Question: How large is the first correction to the strong-screening mobility of holes in a Ge MOS channel?

For random unit charges of sheet density n_i in the plane of a thin two-dimensional gas, the Born mobility is said to be

μ₀ = g²e/(4π²ħn_i),

provided that q_TF ≫ 2k_F. Here g = g_s g_v is the product of the spin and valley degeneracies, q_TF is the Thomas–Fermi wave number and k_F is the Fermi wave number. Neither the mass nor the carrier density appears. I would like to use this for heavy holes in a p-type Ge MOS channel at low temperature. Where does the condition q_TF ≫ 2k_F enter, what is the first correction when I drop it, and may I ignore that correction?

Answer

The first correction is linear in s = 2k_F/q_TF and multiplies μ₀ by 1 + 16s/(3π). It raises the mobility and brings back both the mass and the density. In the model channel specified below it is larger than the leading term at each of the four densities considered, so you may not ignore it there.

Premises

I use SI units, with e > 0. The holes have sheet density p and occupy one isotropic, parabolic subband of in-plane mass m at zero temperature. The Fermi wave number and the density of states per area are

k_F = √(4πp/g),   D = gm/(2πħ²).

The gas has zero thickness and lies between half-spaces of semiconductor and oxide, so it sees their mean dielectric constant κ and no gate. The charges ±e lie in the same plane, at uncorrelated positions. Scattering conserves the spin and valley labels, and the overlap of the initial and final Bloch functions is taken as one.

Screening is linear and is treated in the random-phase approximation. The scattering rate is taken in the first Born approximation, and the mobility follows from the Boltzmann equation, which requires k_Fℓ ≫ 1 for the mean free path ℓ. I keep all these premises and drop q_TF ≫ 2k_F alone.

Where the condition enters

Elastic scattering through an angle θ on the Fermi circle transfers the wave number q = 2k_F sin(θ/2), which is at most 2k_F. In this range the static Lindhard polarizability of a parabolic two-dimensional band at zero temperature is constant and equal to D. The bare interaction e²/(2ε₀κq) is therefore divided by 1 + q_TF/q, and the screened potential has the magnitude

U(q) = e²/[2ε₀κ(q + q_TF)] = (1/D)/(1 + q/q_TF),   (1)

where

q_TF = e²D/(2ε₀κ) = g/a,   a = 4πε₀κħ²/(me²).

The length a is the effective Bohr radius. Equation (1) holds for any ratio of k_F to q_TF. The golden rule gives the transport rate

1/τ = (n_i m/ħ³) ∫ (dθ/2π) U(q)² (1 − cos θ),   (2)

with θ running from 0 to 2π, and the mobility is μ = eτ/m.

The condition enters at the next step, where q/q_TF is dropped from (1) for all angles. Then U = 1/D, which does not contain the dielectric constant. The angular average of 1 − cos θ is one, so

1/τ₀ = n_i m/(ħ³D²) = 4π²ħn_i/(g²m).

This rate has no k_F in it, and its factor 1/m cancels in eτ₀/m, which gives your μ₀. The independence of mass and the independence of density both come from this one replacement.

The first correction

Keep q/q_TF = s sin φ, with φ = θ/2. Since 1 − cos θ = 2 sin²φ, equation (2) becomes

μ₀/μ = I(s) = (4/π) ∫ sin²φ dφ/(1 + s sin φ)²,   (3)

where this and all later integrals over φ run from 0 to π/2. Write x = sin φ, and let ⟨…⟩ denote the average with the normalized weight (4/π) sin²φ. Then I = ⟨(1 + sx)⁻²⟩.

For s < 1 the binomial series converges at all angles and gives I = 1 − 2s⟨x⟩ + 3s²⟨x²⟩ − …. The integrals of sin³φ and sin⁴φ are 2/3 and 3π/16, so ⟨x⟩ = 8/(3π) and ⟨x²⟩ = 3/4. Hence

I(s) = 1 − 16s/(3π) + (9/4)s² + O(s³).

Taking the reciprocal,

μ/μ₀ = 1 + c₁s + c₂s² + O(s³),   (4)

c₁ = 16/(3π) = 1.70,   c₂ = c₁² − 9/4 = 0.632.

The sign is positive because U(q) lies below 1/D at every nonzero q. The size of c₁ comes from two things: the transport weight favours backscattering, so that the mean transfer is 0.849 times 2k_F, and squaring the potential doubles the relative change.

In terms of the parameters of the channel,

s = 4a√(πp)/g^(3/2) = √(p/p*),   p* = g³/(16πa²).   (5)

The relative correction c₁s is thus proportional to κ√p/m.

The result for any s

To go beyond s < 1, evaluate (3) in closed form. Define J(s) = ∫ dφ/(1 + s sin φ). The substitution t = tan(φ/2) turns it into the integral of 2/(1 + 2st + t²) from t = 0 to 1, which is

J = arccos(s)/√(1 − s²) for s < 1,

J = arcosh(s)/√(s² − 1) for s > 1.

Both branches obey dJ/ds = (sJ − 1)/(1 − s²). Differentiating under the integral sign then gives

∫ dφ/(1 + s sin φ)² = J + s dJ/ds = (J − s)/(1 − s²).

Now use the identity s²x²/(1 + sx)² = 1 − 2/(1 + sx) + 1/(1 + sx)² in (3):

I(s) = [4/(πs²)] [π/2 − 2J + (J − s)/(1 − s²)],   (6)

with the value at s = 1 fixed by continuity.

The integrand of (3) decreases with s at every angle, so μ rises monotonically from μ₀. Under the stated premises μ₀ is therefore a lower bound on the mobility. For large s, equation (6) gives I → 2/s², so that μ → μ₀s²/2, which is proportional to p/m².

The density exponent between these two ends follows from s ∝ √p:

ν = d ln μ/d ln p = ⟨sx/(1 + sx)³⟩/⟨1/(1 + sx)²⟩.   (7)

This is a weighted mean of sx/(1 + sx), so it lies between 0 and 1. Because s ∝ 1/m and μ₀ contains no mass, d ln μ/d ln m = −2ν at fixed p.

Size in a Ge channel

For Ge I take the static dielectric constant 16.2 (compiled value for 300 K, Ioffe Institute) and use it unchanged at zero temperature. The other parameters are assumed:

• one heavy-hole doublet, g = 2;
• an in-plane mass of 0.1 times the free-electron mass;
• an oxide dielectric constant of 10;
• an interface charge density n_i = 5 × 10¹⁰ cm⁻².

The numbers that follow belong to this model channel. It has κ = 13.1, a = 6.93 nm and q_TF = 0.289 nm⁻¹. The strong-screening mobility is μ₀ = 3080 cm²/(V s), and s reaches one at p* = 3.31 × 10¹¹ cm⁻².

In the table, the third column is the first-order value of μ/μ₀, and the last two columns come from (6).

p (cm⁻²) | s | 1 + c₁s | μ/μ₀ | μ (cm²/(V s))
2 × 10¹¹ | 0.777 | 2.32 | 2.69 | 8280
5 × 10¹¹ | 1.23 | 3.09 | 4.00 | 1.23 × 10⁴
1 × 10¹² | 1.74 | 3.95 | 5.76 | 1.77 × 10⁴
2 × 10¹² | 2.46 | 5.17 | 8.74 | 2.69 × 10⁴

The first row has s < 1. There the first correction is already 132 % of μ₀, and it supplies 78 % of the full excess μ − μ₀. The other rows have s > 1, outside the range in which the series was derived, and call for (6). In all four rows the first-order value lies below the full one.

The gap between the full result 1/I(s) and the first-order value 1 + c₁s widens steadily with density, as the plot of μ/μ₀ against p shows for the model channel with g = 2, κ = 13.1 and a mass of 0.1 times the free-electron mass. The points mark the four rows of the table. Both curves stay well above the strong-screening line μ = μ₀, even at densities below p* = 3.31 × 10¹¹ cm⁻², where s < 1.

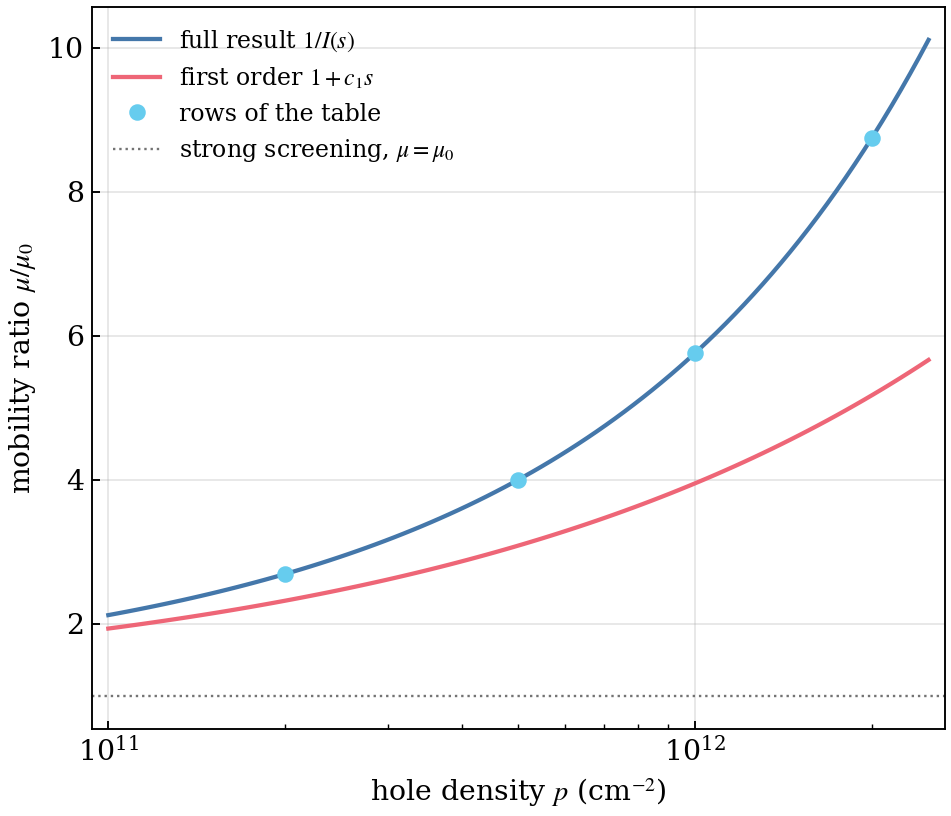

At p = 1 × 10¹² cm⁻², equation (7) gives ν = 0.56, where the strong-screening formula has zero. Raising the assumed mass to 0.3 times the free-electron mass at this density lowers s to 0.579, and the mobility is then still 2.19 times μ₀.

You might try to recover μ₀ by lowering the density. By (5) and (6), μ lies within 10 % of μ₀ for s below 0.0577, which for the original mass means p below 1.1 × 10⁹ cm⁻². But the Boltzmann premise must hold too. With ℓ = ħk_Fτ/m,

k_Fℓ = ħk_F²μ/e = [gp/(πn_i)] (μ/μ₀),

which increases with p. It is 6.8 in the first row of the table and 223 in the last, but 0.015 at p = 1.1 × 10⁹ cm⁻². This model channel therefore has no density at which k_Fℓ exceeds one while the Born mobility lies within 10 % of μ₀. Where k_Fℓ ≫ 1, its Born mobility is μ₀/I(s), with s from (5) and I from (6).